# How far may one solver stage reach?

A model cell conducts according to $I=A\sinh(V/V_0)$, where $A$ and $V_0$ are constants. It neither heats nor switches. A current $I=300A$ is forced through it, and Newton's method is used to find the voltage.

The solver approaches the full current in stages, starting each trial from the voltage found at the previous current. It discards a trial if

- any Newton step exceeds $2V_0$, or
- the error is not below $10^{-10}V_0$ after 12 steps.

**1.** Which starting voltages survive both rules at $I/A=300$? Which rule sets each end of the range?

**2.** Convert the lower end into a current. By what factor may the current be raised in one stage, and does this factor depend on the target of 300?

**3.** Cover the red circles in panel (b). Using panel (a) and the yellow squares, predict the number of steps needed from $V=4V_0$ when neither rule is enforced. Then uncover the circles and check.

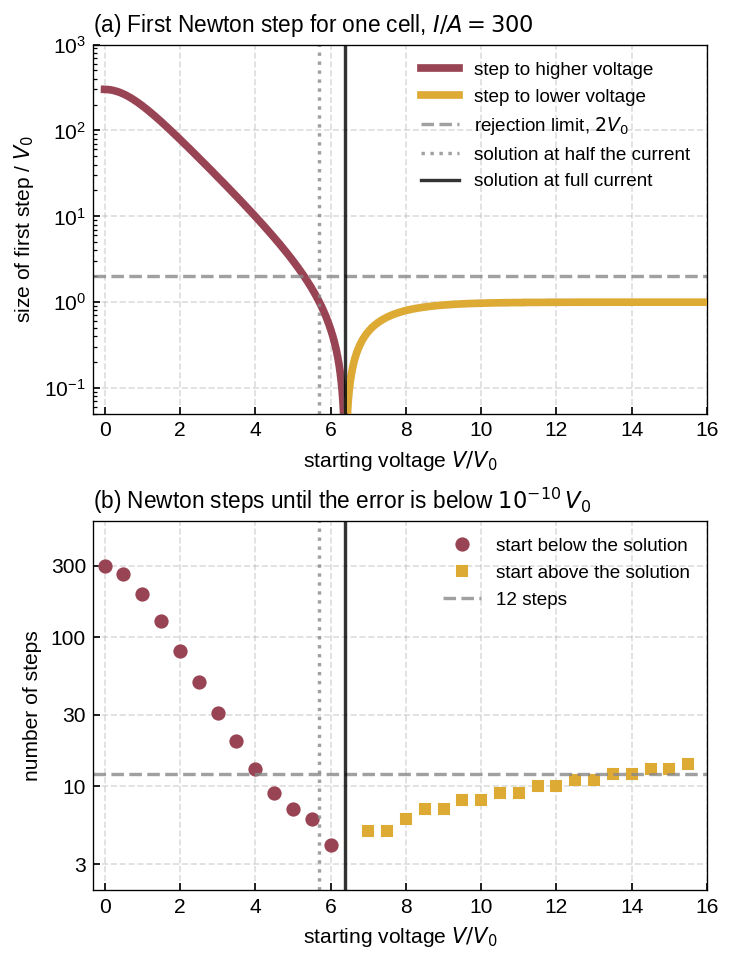

## Solution

**1. The accepted range.** Panel (a) shows only the first step, but that is enough to test the first rule. Above the solution, $\sinh(V/V_0)$ is convex, so Newton's method descends without crossing the root, and the yellow curve shows that no such step exceeds about $V_0$. A start below the solution makes one upward jump, lands above the root and then descends in the same way. Only that first jump can break the $2V_0$ limit.

The red curve crosses the dashed line at about $5.3V_0$. In panel (b), the 12-step rule alone would admit lower starts: the circles at 4.5 and 5 lie below the dashed line. The step-size rule therefore sets the lower end.

On the right, step size never matters. The square at 14 lies on the 12-step line and the one at 14.5 lies above it, so the step count sets the upper end. The accepted range runs from about $5.3V_0$ to between 14 and $14.5V_0$.

**2. The current factor.** At $V=5.3V_0$ the cell carries $I/A=\sinh 5.3\approx100$. The current may therefore be raised by a factor of about 3.

To see whether the target matters, write the first step from a solution at $I_{\rm old}$ towards $I_{\rm new}$:

$$
\frac{\Delta V}{V_0}=\frac{I_{\rm new}/A-\sinh(V/V_0)}{\cosh(V/V_0)}
\approx\frac{I_{\rm new}}{I_{\rm old}}-1 .
$$

The approximation uses $\cosh\approx\sinh$, which holds once $V$ is several $V_0$. A limit of 2 then means a current ratio of 3, whatever the target. The dotted line offers a check: starting from half the current, the red curve should stand at $2-1=1$, and it does.

The rule fails near zero voltage, where $\cosh\approx1$ and $\sinh\approx0$. The step is then about $I_{\rm new}/A$ in units of $V_0$, which is why the red curve begins at 300.

**3. Predicting a red circle from a yellow square.** At $V=4V_0$ the red curve reads about 10. The first step therefore lands near

$$
4V_0+10V_0=14V_0 .
$$

Newton's method has no memory, so from there it behaves exactly like a fresh start at $14V_0$. The yellow square gives 12 steps. Adding the initial jump gives

$$
1+12=13,
$$

in agreement with the red circle at 4.

The cost of a low start thus lies almost entirely in the return journey. The jump covers $10V_0$ at once, but the yellow plateau in panel (a) allows a return of only about one $V_0$ per step until the root is near. The squares show the same rate: far from the solution, moving the start up by $V_0$ adds about one step.

This also shows what the $2V_0$ rule trades away. It discards the starts at 4.5 and $5V_0$, which would have converged in 9 and 7 steps. In return, it exposes a very poor start after a single step, where the count rule would spend all 12 before giving up.